\section*{Intrinsic pinning of a domain wall under adiabatic spin-transfer torque}

A domain wall driven by a purely adiabatic spin-transfer torque has a threshold current even in a wire that is free of defects. Below the threshold the wall shifts by a finite distance and stops. Above it the wall keeps moving while the magnetisation at its centre rotates. This behaviour is called intrinsic pinning. We derive the threshold and the mean speed from the equation of motion of the magnetisation, and then evaluate them for a model of a perpendicularly magnetised CoFeB wire without a heavy-metal layer.

\subsection*{Premises and conventions}

SI units are used. The wire runs along $x$, its width $w$ lies along $y$, and its thickness $d$ lies along the film normal $z$. A dot denotes $\partial/\partial t$ and a prime denotes $\partial/\partial x$. The elementary charge $e$ is positive, and so are the gyromagnetic ratios
\begin{equation}
\gamma=\frac{g\mu_B}{\hbar},\qquad \gamma_0=\mu_0\gamma .
\label{eq:gamma}
\end{equation}
Here $\mu_B$ is the Bohr magneton, and the factor $g$ is taken to be the same for the magnetisation and for the conduction electrons. The derivation rests on five premises.

\begin{enumerate}
\item[(P1)] \emph{Uniform wire.} The wire is infinitely long and has the same properties at every $x$, so there is no extrinsic pinning. The magnetisation is $M_s\mathbf m(x,t)$, with constant $M_s$ and a unit vector $\mathbf m$ that does not vary over the cross-section.

\item[(P2)] \emph{Energy.} The energy per unit cross-sectional area is
\begin{equation}
E=\int\left[A\,|\mathbf m'|^2+K\,(1-m_z^2)+K_d\,m_x^2\right]dx ,
\label{eq:energy}
\end{equation}
with positive constants $A$, $K$ and $K_d$. The first is the exchange stiffness, the second is the effective perpendicular anisotropy, and the third is the extra energy density of a magnetisation along the wire compared with one across it. The magnetostatic energy is treated as local and is included in $K$ and $K_d$. There is no applied field, the magnetic field of the current is left out, and there is no Dzyaloshinskii--Moriya (chiral exchange) term.

\item[(P3)] \emph{Dynamics.} The magnetisation obeys the Landau--Lifshitz--Gilbert equation with a damping constant $\alpha>0$. Thermal noise and heating are left out.

\item[(P4)] \emph{Adiabatic torque.} The charge current density $j$, counted positive along $+x$, is uniform and is constant while it is switched on. The spins of the conduction electrons follow the local direction of $\mathbf m$. There is no non-adiabatic torque and no spin-orbit torque.

\item[(P5)] \emph{Rigid wall.} The moving wall keeps the profile and the width that it has at rest. Its state is given by two numbers, its position and the direction of its in-plane magnetisation, which is the same throughout the wall.
\end{enumerate}

We express $K_d$ as a field,
\begin{equation}
H_K=\frac{2K_d}{\mu_0M_s}.
\label{eq:HK}
\end{equation}
Thus $H_K$ stands for the in-plane anisotropy field of the wall.

\subsection*{Step 1: The torque and the spin drift velocity}

Let $j_\uparrow$ be the part of the current density carried by electrons whose magnetic moment is parallel to $\mathbf m$, and $j_\downarrow$ the part carried by those with antiparallel moment. The polarisation of the current is $P=(j_\uparrow-j_\downarrow)/j$, and we take $P>0$. Each electron has charge $-e$ and a moment of magnitude $g\mu_B/2$. The two particle fluxes are therefore $-j_\uparrow/e$ and $-j_\downarrow/e$, and by (P4) the flux of magnetic moment along the wire is
\begin{equation}
\mathbf J_M=-\frac{g\mu_BPj}{2e}\,\mathbf m=M_su\,\mathbf m,
\qquad
u=-\frac{g\mu_BPj}{2eM_s}.
\label{eq:u}
\end{equation}
The quantity $u$ is the spin drift velocity. It points along the electron flow, opposite to the conventional current.

A slice of wire of length $dx$ receives the moment $\mathbf J_M(x)$ and gives off $\mathbf J_M(x+dx)$ per unit area and time. The difference is transferred to the magnetisation, so the current contributes $-\mathbf J_M'=-M_su\,\mathbf m'$ to $M_s\dot{\mathbf m}$. Adding this contribution to the Landau--Lifshitz--Gilbert equation gives
\begin{equation}
\dot{\mathbf m}=-\gamma_0\,\mathbf m\times\mathbf H+\alpha\,\mathbf m\times\dot{\mathbf m}-u\,\mathbf m',
\qquad
\mathbf H=-\frac{1}{\mu_0M_s}\frac{\delta E}{\delta\mathbf m}.
\label{eq:llg}
\end{equation}
The three terms are the precession about the effective field $\mathbf H$, the damping, and the adiabatic spin-transfer torque. The last term vanishes in a uniform domain, so the current acts where the wall is.

\subsection*{Step 2: The equation of motion in angles}

Let $\theta$ be the angle between $\mathbf m$ and $+z$. Let $\varphi$ be the azimuth, measured from $+y$ in the right-handed sense about $+z$:
\begin{equation}
\mathbf m=(-\sin\theta\sin\varphi,\ \sin\theta\cos\varphi,\ \cos\theta).
\label{eq:angles}
\end{equation}
A wall with $\varphi=0$ or $\pi$ has its central magnetisation across the wire and is a Bloch wall. A wall with $\varphi=\pm\pi/2$ has it along the wire and is a N\'eel wall. In these angles the energy \eqref{eq:energy} reads
\begin{equation}
E=\int\left[A\left(\theta'^2+\varphi'^2\sin^2\theta\right)+\left(K+K_d\sin^2\varphi\right)\sin^2\theta\right]dx .
\label{eq:energyangles}
\end{equation}
The Euler--Lagrange rule gives its functional derivatives,
\begin{align}
\frac{\delta E}{\delta\theta}&=-2A\theta''+2\left(A\varphi'^2+K+K_d\sin^2\varphi\right)\sin\theta\cos\theta,
\label{eq:dEtheta}\\
\frac{\delta E}{\delta\varphi}&=-2A\left(\varphi'\sin^2\theta\right)'+K_d\sin^2\theta\,\sin2\varphi .
\label{eq:dEphi}
\end{align}

To resolve \eqref{eq:llg} into components, introduce the unit vectors $\mathbf e_\theta=\partial\mathbf m/\partial\theta$ and $\mathbf e_\varphi=(\partial\mathbf m/\partial\varphi)/\sin\theta$. They satisfy $\mathbf m\times\mathbf e_\theta=\mathbf e_\varphi$ and $\mathbf m\times\mathbf e_\varphi=-\mathbf e_\theta$. By the chain rule, $\dot{\mathbf m}=\dot\theta\,\mathbf e_\theta+\dot\varphi\sin\theta\,\mathbf e_\varphi$, and likewise for $\mathbf m'$. The field components along the two unit vectors are
\begin{equation}
H_\theta=-\frac{1}{\mu_0M_s}\frac{\delta E}{\delta\theta},
\qquad
H_\varphi=-\frac{1}{\mu_0M_s\sin\theta}\frac{\delta E}{\delta\varphi}.
\end{equation}
The two cross products are then $\mathbf m\times\mathbf H=H_\theta\mathbf e_\varphi-H_\varphi\mathbf e_\theta$ and $\mathbf m\times\dot{\mathbf m}=\dot\theta\,\mathbf e_\varphi-\dot\varphi\sin\theta\,\mathbf e_\theta$. Collecting the terms of \eqref{eq:llg} along $\mathbf e_\theta$ and along $\mathbf e_\varphi$ gives
\begin{align}
\dot\theta+\alpha\dot\varphi\sin\theta+u\theta'&=-\frac{\gamma}{M_s\sin\theta}\frac{\delta E}{\delta\varphi},
\label{eq:comp1}\\
\dot\varphi\sin\theta-\alpha\dot\theta+u\varphi'\sin\theta&=\frac{\gamma}{M_s}\frac{\delta E}{\delta\theta}.
\label{eq:comp2}
\end{align}
These two equations follow from (P1) to (P4); the rigid-wall premise has not yet been used.

\subsection*{Step 3: The wall at rest}

Take a wall with $\mathbf m$ up on the left and down on the right, so that $\theta\to0$ as $x\to-\infty$ and $\theta\to\pi$ as $x\to+\infty$. Reversing $m_y$ and $m_z$ everywhere is a rotation of $\mathbf m$ that leaves \eqref{eq:energy} and \eqref{eq:llg} unchanged. It turns this wall into a down--up wall at the same position, so the motion derived below holds for both kinds of wall.

Without current, the terms of \eqref{eq:energyangles} that contain $\varphi$ are smallest for a uniform $\varphi=0$ or $\pi$, so the wall at rest is a Bloch wall. We choose $\varphi=0$, which satisfies \eqref{eq:comp1}. Equation \eqref{eq:comp2} reduces to
\begin{equation}
A\theta''=K\sin\theta\cos\theta .
\label{eq:static}
\end{equation}
Multiplying by $2\theta'$ and integrating shows that $A\theta'^2-K\sin^2\theta$ is constant along the wire. The constant is zero, because both terms vanish inside the domains. Since $\theta$ increases with $x$, we take the positive root,
\begin{equation}
\theta'=\frac{\sin\theta}{\Delta},\qquad \Delta=\sqrt{\frac{A}{K}},
\label{eq:slope}
\end{equation}
which defines the wall width parameter $\Delta$. Separating the variables gives $\ln\tan(\theta/2)=(x-q)/\Delta$, where the integration constant $q$ is the position of the wall centre. With $\xi=(x-q)/\Delta$ the profile is
\begin{equation}
\theta=2\arctan\left(\exp\xi\right),\qquad \sin\theta=\frac{1}{\cosh\xi},\qquad \cos\theta=-\tanh\xi .
\label{eq:profile}
\end{equation}
By \eqref{eq:slope} we may substitute $dx=\Delta\,d\theta/\sin\theta$ in integrals across the wall. The two that we need are
\begin{equation}
\int\sin^2\theta\,dx=\Delta\int_0^\pi\sin\theta\,d\theta=2\Delta,
\qquad
\int\sin^2\theta\cos\theta\,dx=0 .
\label{eq:integrals}
\end{equation}

\subsection*{Step 4: Equations for the position and the angle}

Following (P5), we keep the profile \eqref{eq:profile} and let $q(t)$ and $\varphi(t)$ depend on time. Inserting it into \eqref{eq:energyangles} and using $A/\Delta^2=K$ together with \eqref{eq:integrals} gives the wall energy
\begin{equation}
E=4\sqrt{AK}+2\Delta K_d\sin^2\varphi .
\label{eq:wallenergy}
\end{equation}
It is independent of $q$, so no position along the wire is preferred. It does depend on $\varphi$: the N\'eel wall lies above the Bloch wall by $2\Delta K_d$.

The derivatives of the moving profile are $\dot\theta=-(\dot q/\Delta)\sin\theta$, $\theta'=\sin\theta/\Delta$, $\theta''=\sin\theta\cos\theta/\Delta^2$ and $\varphi'=0$. In \eqref{eq:dEtheta} the exchange term then cancels the term in $K$, which leaves
\begin{equation}
\frac{\delta E}{\delta\theta}=2K_d\sin^2\varphi\,\sin\theta\cos\theta,
\qquad
\frac{\delta E}{\delta\varphi}=K_d\sin^2\theta\,\sin2\varphi .
\end{equation}
By \eqref{eq:gamma} and \eqref{eq:HK}, $\gamma K_d/M_s=\gamma_0H_K/2$. Equations \eqref{eq:comp1} and \eqref{eq:comp2} therefore become
\begin{align}
\left(\frac{u-\dot q}{\Delta}+\alpha\dot\varphi\right)\sin\theta&=-\frac{\gamma_0H_K}{2}\sin2\varphi\,\sin\theta,
\label{eq:local1}\\
\left(\dot\varphi+\frac{\alpha\dot q}{\Delta}\right)\sin\theta&=\gamma_0H_K\sin^2\varphi\,\sin\theta\cos\theta .
\label{eq:local2}
\end{align}

Both sides of \eqref{eq:local1} have the same dependence on $x$. Dividing by $\sin\theta$ and multiplying by $-\Delta$ gives the first wall equation,
\begin{equation}
\dot q-\alpha\Delta\dot\varphi=u+u_c\sin2\varphi,
\qquad
u_c=\frac{\gamma_0\Delta H_K}{2}=\frac{\gamma\Delta K_d}{M_s}.
\label{eq:wall1}
\end{equation}
At this stage $u_c$ is an abbreviation with the dimension of a velocity.

In \eqref{eq:local2} the left side is even in $\xi$ and the right side is odd, so a rigid profile cannot satisfy it point by point for a general angle. We make (P5) precise by requiring that it hold when projected on a displacement of the wall, $\partial\theta/\partial q=-\sin\theta/\Delta$. This weight turns $\delta E/\delta\theta$ into $\partial E/\partial q$, so the projected equation is the balance of forces on the wall. Multiplying \eqref{eq:local2} by $\sin\theta$ and integrating with \eqref{eq:integrals} gives the second wall equation,
\begin{equation}
\Delta\dot\varphi+\alpha\dot q=0 .
\label{eq:wall2}
\end{equation}
The odd term that the projection removes is $\kappa\sin^2\varphi$ times the term in $K$ of \eqref{eq:dEtheta}, where $\kappa=K_d/K$. Step 9 keeps this term for the wall at rest under a current.

The two wall equations show how the current acts. It is absent from the force balance \eqref{eq:wall2}. It enters through \eqref{eq:wall1}, which is the balance of the $z$ component of magnetic moment, as multiplication by $2M_s$ shows. A wall that advances at speed $\dot q$ lengthens the up domain and raises the moment per unit area at the rate $2M_s\dot q$. By \eqref{eq:u} the electrons bring in $M_su$ on the left and carry off $-M_su$ on the right, a net supply of $2M_su$. The in-plane anisotropy contributes $2M_su_c\sin2\varphi$, whose magnitude cannot exceed $2M_su_c$. A wall can therefore stand still, with $\dot q=\dot\varphi=0$, as long as the anisotropy torque is able to remove all the moment that the current supplies.

\subsection*{Step 5: Reduction to one equation}

Equation \eqref{eq:wall2} gives $\Delta\dot\varphi=-\alpha\dot q$. Substituting this into \eqref{eq:wall1} separates the two rates:
\begin{equation}
\dot q=\frac{u+u_c\sin2\varphi}{1+\alpha^2},
\qquad
\dot\varphi=-\frac{\alpha}{\Delta}\,\frac{u+u_c\sin2\varphi}{1+\alpha^2}.
\label{eq:rates}
\end{equation}
These equations are unchanged when $u$, $q$ and $\varphi$ all change sign, so it is sufficient to treat $u\ge0$. The current is switched on at $t=0$, with the wall at $q=0$ and $\varphi=0$. The initial speed is $u/(1+\alpha^2)$, so any nonzero current sets the wall in motion, and $\varphi$ begins to decrease.

Define an angle that increases, a reduced drive and a time scale:
\begin{equation}
\psi=-2\varphi,\qquad r=\frac{u}{u_c},\qquad
\tau_0=\frac{(1+\alpha^2)\Delta}{2\alpha u_c}=\frac{1+\alpha^2}{\alpha\gamma_0H_K}.
\label{eq:scales}
\end{equation}
The second of the equations \eqref{eq:rates} becomes
\begin{equation}
\tau_0\dot\psi=r-\sin\psi ,
\label{eq:psi}
\end{equation}
and \eqref{eq:wall2} integrates to
\begin{equation}
q=\frac{\Delta}{2\alpha}\,\psi .
\label{eq:lock}
\end{equation}
Position and angle are thus locked together. The wall can travel an unlimited distance if and only if $\psi$ can grow without limit, and \eqref{eq:psi} decides whether it can.

\subsection*{Step 6: Below the threshold the wall stops}

For $r\le1$ the right side of \eqref{eq:psi} has zeros, which repeat with period $2\pi$. Each zero is a constant solution. By the uniqueness theorem for differential equations with a smooth right side, no other solution can cross it. Hence $\psi$ stays between two neighbouring zeros, whatever its initial value, and by \eqref{eq:lock} the displacement is bounded.

Starting from $\psi=0$, the angle increases as long as $\sin\psi<r$. It therefore tends to the first zero, $\psi_*=\arcsin r$, and the wall comes to rest at
\begin{equation}
q_*=\frac{\Delta}{2\alpha}\arcsin\frac{u}{u_c}.
\label{eq:qstar}
\end{equation}
To find how fast it settles for $r<1$, write $\psi=\psi_*+\eta$ and keep the terms linear in $\eta$. This gives $\tau_0\dot\eta=-\eta\cos\psi_*$. Since $\cos\psi_*=\sqrt{1-r^2}$ is positive, the state is stable, and a small deviation decays exponentially with the time constant
\begin{equation}
\tau=\frac{\tau_0}{\sqrt{1-r^2}}.
\label{eq:tau}
\end{equation}

At $r=1$ this time constant diverges, and we integrate \eqref{eq:psi} directly. The derivative of $\tan(\pi/4+\psi/2)$ with respect to $\psi$ is $1/(1-\sin\psi)$, so the solution is $\tan(\pi/4+\psi/2)=1+t/\tau_0$. The angle $\psi$ tends to $\pi/2$, which means $|\varphi|\to\pi/4$, halfway between the Bloch and the N\'eel wall. The wall still stops, and it reaches the largest displacement that \eqref{eq:qstar} allows,
\begin{equation}
q_{\max}=\frac{\pi\Delta}{4\alpha}.
\label{eq:qmax}
\end{equation}

\subsection*{Step 7: Above the threshold the wall keeps moving}

For $r>1$ the right side of \eqref{eq:psi} is at least $r-1$, so $\psi$ and $q$ grow without limit. By \eqref{eq:rates} the speed oscillates between $(u-u_c)/(1+\alpha^2)$ and $(u+u_c)/(1+\alpha^2)$. One period $T$ of this oscillation is the time in which $\psi$ advances by $2\pi$. During it $\varphi$ changes by $-\pi$, so the wall passes from one Bloch state through a N\'eel state to the opposite Bloch state.

Separating the variables in \eqref{eq:psi} gives $dt=\tau_0\,d\psi/(r-\sin\psi)$. Substitute $p=\tan(\psi/2)$, for which $\sin\psi=2p/(1+p^2)$ and $dp/d\psi=(1+p^2)/2$. Completing the square in the denominator gives, for $-\pi<\psi<\pi$ and up to a constant,
\begin{equation}
\int\frac{d\psi}{r-\sin\psi}
=\int\frac{2r\,dp}{(rp-1)^2+r^2-1}
=\frac{2}{\sqrt{r^2-1}}\arctan\frac{rp-1}{\sqrt{r^2-1}}.
\label{eq:anti}
\end{equation}
The integrand is periodic in $\psi$, so we may take the period from $-\pi$ to $\pi$. Then $p$ runs over the whole real axis and the arctangent increases by $\pi$. The period, and the distance $L$ that the wall covers in it according to \eqref{eq:lock}, are
\begin{equation}
T=\frac{2\pi\tau_0}{\sqrt{r^2-1}},\qquad L=\frac{\pi\Delta}{\alpha}.
\label{eq:period}
\end{equation}
The difference $q(t)-Lt/T$ is periodic and hence bounded, so the mean velocity $\bar v=\lim_{t\to\infty}q/t$ equals $L/T$. Inserting $\tau_0$ from \eqref{eq:scales} gives
\begin{equation}
\bar v=\frac{\Delta\sqrt{r^2-1}}{2\alpha\tau_0}=\frac{u_c\sqrt{r^2-1}}{1+\alpha^2}.
\end{equation}

\subsection*{Step 8: The result and its consequences}

Combining Steps 6 and 7 and restoring the sign of $u$, we obtain under premises (P1) to (P5)
\begin{equation}
\bar v=
\begin{cases}
0, & |u|\le u_c,\\[4pt]
\operatorname{sgn}(u)\,\dfrac{\sqrt{u^2-u_c^2}}{1+\alpha^2}, & |u|>u_c,
\end{cases}
\qquad
u_c=\frac{\gamma_0\Delta H_K}{2}.
\label{eq:result}
\end{equation}
The wall moves continuously if and only if $|u|>u_c$, and it then travels along the electron flow. Because $u^2-u_c^2=(|u|-u_c)(|u|+u_c)$, the mean speed rises from zero as the square root of the excess drive. For $|u|/u_c\to\infty$ the ratio $\bar v/u$ tends to $1/(1+\alpha^2)$.

Setting $|u|=u_c$ in \eqref{eq:u} and using $\gamma=g\mu_B/\hbar$ gives the threshold current density,
\begin{equation}
j_c=\frac{2eM_su_c}{g\mu_BP}=\frac{2e\Delta K_d}{\hbar P}.
\label{eq:jc}
\end{equation}
By \eqref{eq:wallenergy}, this is $e/(\hbar P)$ times the energy difference per unit area between the N\'eel and the Bloch wall. The threshold is therefore lowered by reducing that difference or by raising the polarisation.

The damping constant does not appear in $u_c$ or $j_c$, yet the premise $\alpha>0$ is needed. For $\alpha=0$, equation \eqref{eq:wall2} keeps $\varphi$ at its initial value of zero, and \eqref{eq:wall1} gives $\dot q=u$ at any current. Damping is what turns the moving wall away from the Bloch state and so builds up the opposing torque. Accordingly, both the stopping distance \eqref{eq:qstar} and the settling time \eqref{eq:tau} diverge as $\alpha\to0$.

The same equations give the shift produced by a current pulse. After the pulse $r=0$, and \eqref{eq:psi} drives $\psi$ to the nearest multiple of $2\pi$, unless the pulse ends with $\psi$ on one of the unstable points, the odd multiples of $\pi$. By \eqref{eq:lock} the lasting displacement is a whole multiple of $L$. A pulse with $r\le1$ leaves $\psi$ below $\pi/2$, so the wall returns to its starting point however long the pulse was. A pulse with $r>1$ leaves a lasting shift if it carries $\psi$ beyond $\pi$. Evaluating \eqref{eq:anti} from $p=0$ to $p\to\infty$ shows that its duration must exceed
\begin{equation}
t_1=\frac{2\tau_0}{\sqrt{r^2-1}}\left(\frac{\pi}{2}+\arctan\frac{1}{\sqrt{r^2-1}}\right).
\label{eq:t1}
\end{equation}

\subsection*{Step 9: The pinned wall with a free width}

The pinned state can be constructed without (P5). We seek a time-independent solution of \eqref{eq:comp1} and \eqref{eq:comp2} with a uniform angle $\varphi$ and a nonzero current. Equation \eqref{eq:comp2} then takes the form \eqref{eq:static} with $K$ replaced by $K+K_d\sin^2\varphi$. Its solution is the profile \eqref{eq:profile} with the width
\begin{equation}
\Delta_\varphi=\frac{\Delta}{\sqrt{1+\kappa\sin^2\varphi}}.
\end{equation}
With $\theta'=\sin\theta/\Delta_\varphi$, equation \eqref{eq:comp1} holds at every $x$ provided that
\begin{equation}
u=-\frac{\gamma K_d\Delta_\varphi}{M_s}\sin2\varphi
=-\frac{u_c\sin2\varphi}{\sqrt{1+\kappa\sin^2\varphi}}.
\end{equation}
Writing $s=\sin^2\varphi$ gives $(u/u_c)^2=4s(1-s)/(1+\kappa s)$. This function vanishes at $s=0$ and $s=1$ and is positive in between. Its derivative vanishes where $\kappa s^2+2s-1=0$, so its maximum lies at $s=1/(1+\sqrt{1+\kappa})$. There $1+\kappa s=\sqrt{1+\kappa}$ and $1-s=s\sqrt{1+\kappa}$, so the maximum equals $4s^2$. Stationary walls of this form therefore exist for $|u|$ up to
\begin{equation}
u_s=\frac{2u_c}{1+\sqrt{1+\kappa}}=u_c\left[1-\frac{\kappa}{4}+O(\kappa^2)\right].
\label{eq:us}
\end{equation}
A wall at rest under a current is thus a solution of the full equation \eqref{eq:llg}, and the largest drive that these solutions sustain tends to the rigid-wall threshold as $K_d/K\to0$.

\subsection*{Numerical illustration}

We represent a perpendicular CoFeB wire without a heavy-metal layer by the model (P1) to (P5), with width $w=100$~nm and thickness $d=1$~nm. All material parameters are assumed round values: $M_s=1000$~kA/m, $A=20$~pJ/m, $K=300$~kJ/m$^3$, $\mu_0H_K=20$~mT, $\alpha=0.02$, $P=0.6$ and $g=2$. The numbers that follow are results of this model, not measured properties of CoFeB.

Equation \eqref{eq:slope} gives a wall width parameter $\Delta=8.16$~nm, and \eqref{eq:HK} gives $K_d=10$~kJ/m$^3$. The thresholds \eqref{eq:result} and \eqref{eq:jc} are
\begin{equation}
u_c=14.4\ \mathrm{m/s},\qquad j_c=41.3\ \mathrm{MA/cm^2},
\end{equation}
which corresponds to a current $j_cwd=0.0413$~mA through the wire. The anisotropy ratio is $\kappa=0.0333$, so the limit $u_s$ of \eqref{eq:us} lies below $u_c$ by 0.82\,\%. The time scale \eqref{eq:scales} is $\tau_0=14.2$~ns. By \eqref{eq:qmax}, no current at or below the threshold moves the wall farther than $q_{\max}=321$~nm.

First drive the wire with $|j|=30$~MA/cm$^2$, with the electrons flowing along $+x$. Equation \eqref{eq:u} gives $u=10.4$~m/s, so $r=0.726$ and the drive is below the threshold. The wall starts at 10.4~m/s, slows down as its magnetisation turns, and stops at $q_*=166$~nm. The final approach has the time constant $\tau=20.7$~ns. When the current is switched off, the wall returns to $q=0$.

Now raise the current density to $|j|=80$~MA/cm$^2$. Then $u=27.8$~m/s and $r=1.93$, which is above the threshold. The speed oscillates between 13.4 and 42.1~m/s with the period $T=53.9$~ns, and the wall advances by $L=1283$~nm in each period. The mean speed \eqref{eq:result} is
\begin{equation}
\bar v=23.8\ \mathrm{m/s}.
\end{equation}
By \eqref{eq:t1}, a pulse of this amplitude must last longer than $t_1=36.3$~ns to leave the wall displaced, and the smallest lasting displacement is the step $L$.

The mean speed stays at zero up to the threshold, although any nonzero current sets the wall in motion, and then rises as a square root towards the straight line of the initial speed $|u|/(1+\alpha^2)$. The figure shows both speeds against the reduced drive $r=|j|/j_c$ for this wire, with $u_c=14.4$~m/s, $j_c=41.3$~MA/cm$^2$ and $\alpha=0.02$ held fixed. The two currents considered above lie on opposite sides of the threshold, at $r=0.726$ and $r=1.93$.

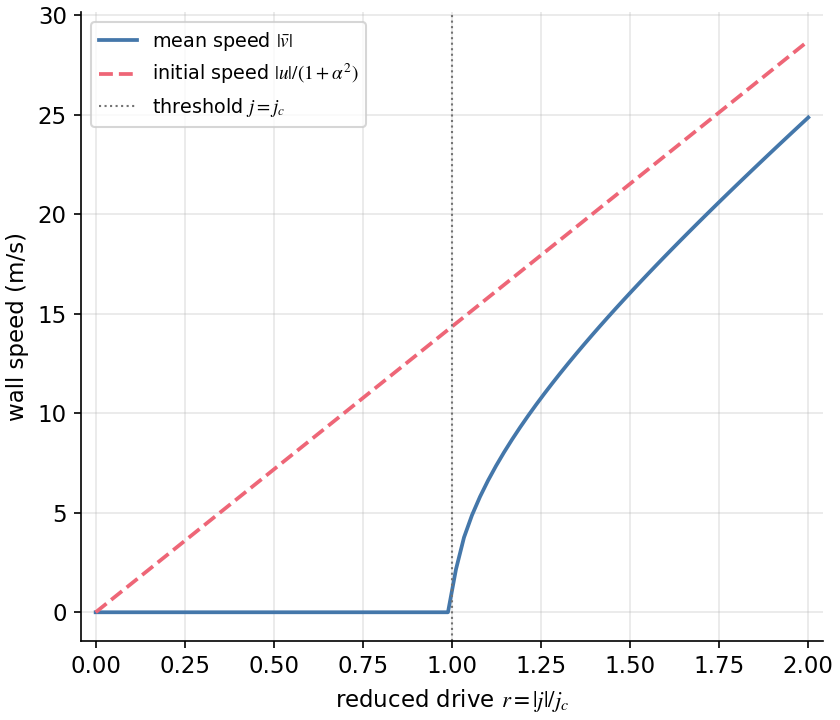

